\section*{Subthreshold swing of a monolayer with traps on both faces: solution key}

\subsection*{1. Model}
The monolayer has one potential $\psi$. Per area, it couples to the gate at $V_g$ through $C_g=\varepsilon/t$ (oxide permittivity $\varepsilon$, thickness $t$) and to a grounded electrode on the opposite side through $C_b$. The traps on its faces have energy-independent densities $D_1$, $D_2$ per joule and area. They are fast: their occupation follows the Fermi level $E_F$, fixed by the source. The conduction band has a constant density of states $g$ above $E_c=E_{c0}-q\psi$, with $q$ the elementary charge. For constant mobility and a drain voltage far below $kT/q$, the current $I$ is proportional to the electron density
\begin{equation}
n=gkT\nu,\qquad \nu=\ln\left[1+e^{(E_F-E_c)/kT}\right].
\end{equation}
With $D=D_1+D_2$, charge balance reads
\begin{equation}\label{eq:balance}
C_g(V_g-\psi)-C_b\psi=qn+q^2D\psi+\mathrm{const}.
\end{equation}

\subsection*{2. Dimensional analysis}
The swing $S=dV_g/d\log_{10}I$ is a voltage, with scale $S_0=(kT/q)\ln 10$. Since $q^2D$ and $q^2g$ are capacitances per area, the dimensionless groups are $\nu$ and
\begin{equation}
b=\frac{C_b}{C_g},\qquad \delta=\frac{q^2D}{C_g},\qquad c=\frac{q^2g}{C_g}.
\end{equation}
Differentiating \eqref{eq:balance} with $d\nu/d\psi=(q/kT)(1-e^{-\nu})$ and dividing by $d\log_{10}n/d\psi$ gives
\begin{equation}\label{eq:full}
\frac{S}{S_0}=\frac{m\nu}{1-e^{-\nu}}+c\nu,\qquad m=1+b+\delta.
\end{equation}

\subsection*{3. Density and temperature}
Expanding in $\nu$ or in $e^{-\nu}$,
\begin{equation}
\frac{S}{S_0}=
\begin{cases}
m+(c+m/2)\nu+m\nu^2/12+\dots, & \nu\ll1,\\
(m+c)\nu+m\nu e^{-\nu}+\dots, & \nu\gg1.
\end{cases}
\end{equation}
In the first series the linear term equals the constant at
\begin{equation}
\nu_\times=\frac{m}{c+m/2},\qquad n_\times=gkT\nu_\times.
\end{equation}
For $c\gg m$ this crossover precedes degeneracy ($\nu\sim1$), and $n_\times\simeq mC_gkT/q^2$.

At fixed $n$, $\nu=T_0/T$ with $T_0=n/(gk)$, so
\begin{equation}
\frac{qS}{k\ln10}\simeq
\begin{cases}
mT+(c+m/2)T_0, & T\gg T_0,\\
(m+c)T_0+mT_0e^{-T_0/T}, & T\ll T_0.
\end{cases}
\end{equation}
For $c\gg m$, proportionality to $T$ gives way to a plateau near $T_\times=T_0/\nu_\times$.

\subsection*{4. Deep subthreshold}
For $\nu\ll\nu_\times$, \eqref{eq:full} reduces to
\begin{equation}\label{eq:deep}
\boxed{S_d=\frac{kT}{q}\ln10\left[1+\frac{C_b+q^2(D_1+D_2)}{C_g}\right]}
\end{equation}
with leading relative correction $\nu/\nu_\times$. The two faces carry equal weight.

Vary one parameter $x$ at a time. Since \eqref{eq:deep} is linear in $D$, $C_b$ and $t$,
\begin{equation}
S_d=S_<\left(1+\frac{x}{x_\times}\right)=S_>\left(1+\frac{x_\times}{x}\right).
\end{equation}
The relative correction is thus $x/x_\times$ to the small-$x$ limit $S_<$, and $x_\times/x$ to the large-$x$ asymptote $S_>$:
\begin{center}
\begin{tabular}{cccc}
$x$ & $S_<$ & $S_>$ & crossover $x_\times$\\
\hline
$D$ & $S_0(1+b)$ & $S_0\delta$ & $(C_g+C_b)/q^2$\\
$C_b$ & $S_0(1+\delta)$ & $S_0b$ & $C_g+q^2D$\\
$t$ & $S_0$ & $S_0(b+\delta)$ & $\varepsilon/(C_b+q^2D)$
\end{tabular}
\end{center}

\subsection*{5. Numbers}
Model MoSe$_2$ on $90$~nm of SiO$_2$, the gate oxide, at $300$~K. Assume $\varepsilon/\varepsilon_0=4$, $C_b=1$~nF/cm$^2$ and, in eV$^{-1}$cm$^{-2}$, $D_1=10^{12}$, $D_2=5 \times 10^{11}$, $g=4 \times 10^{14}$. The results belong to this model.

Then $C_g=39.4$~nF/cm$^2$, $b=0.0254$, $\delta=6.11$, $c=1630$ and $m=7.13$. With $S_0=59.5$~mV/decade,
\begin{equation}
S_d=425\ \text{mV/decade}.
\end{equation}

The crossovers are $D_\times=2.52 \times 10^{11}$~eV$^{-1}$cm$^{-2}$, $C_{b\times}=280$~nF/cm$^2$ and $t_\times=14.7$~nm. Since $D>D_\times$, $C_b<C_{b\times}$ and $t>t_\times$, traps dominate the swing. Assuming for the monolayer the compiled bulk lattice constant $a=3.289$~\AA{} (arXiv:1605.07067), $D_\times$ corresponds to $2.36 \times 10^{-4}$ traps per eV and per cell of area $\sqrt3a^2/2$.

Equation \eqref{eq:deep} requires $n\ll n_\times=4.52 \times 10^{10}$~cm$^{-2}$. At $n=10^{10}$~cm$^{-2}$, \eqref{eq:full} gives $519$~mV/decade, and $T_\times=66.4$~K.

How far does cooling lower the swing? The plot shows the full result \eqref{eq:full} and the deep-subthreshold form \eqref{eq:deep} against $T$ at $n=10^{10}$~cm$^{-2}$, with the capacitances and densities of states held at the values above. The full swing approaches $S_d\propto T$ for $T\gg T_\times$, but below $T_\times$ it levels off at the plateau $(m+c)(kT_0/q)\ln10=94.2$~mV/decade, while $S_d$ keeps falling.

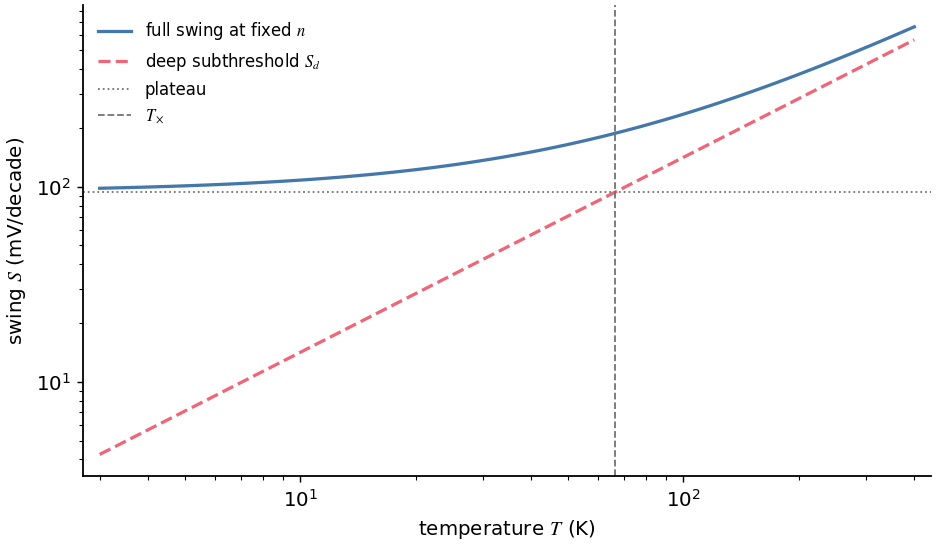

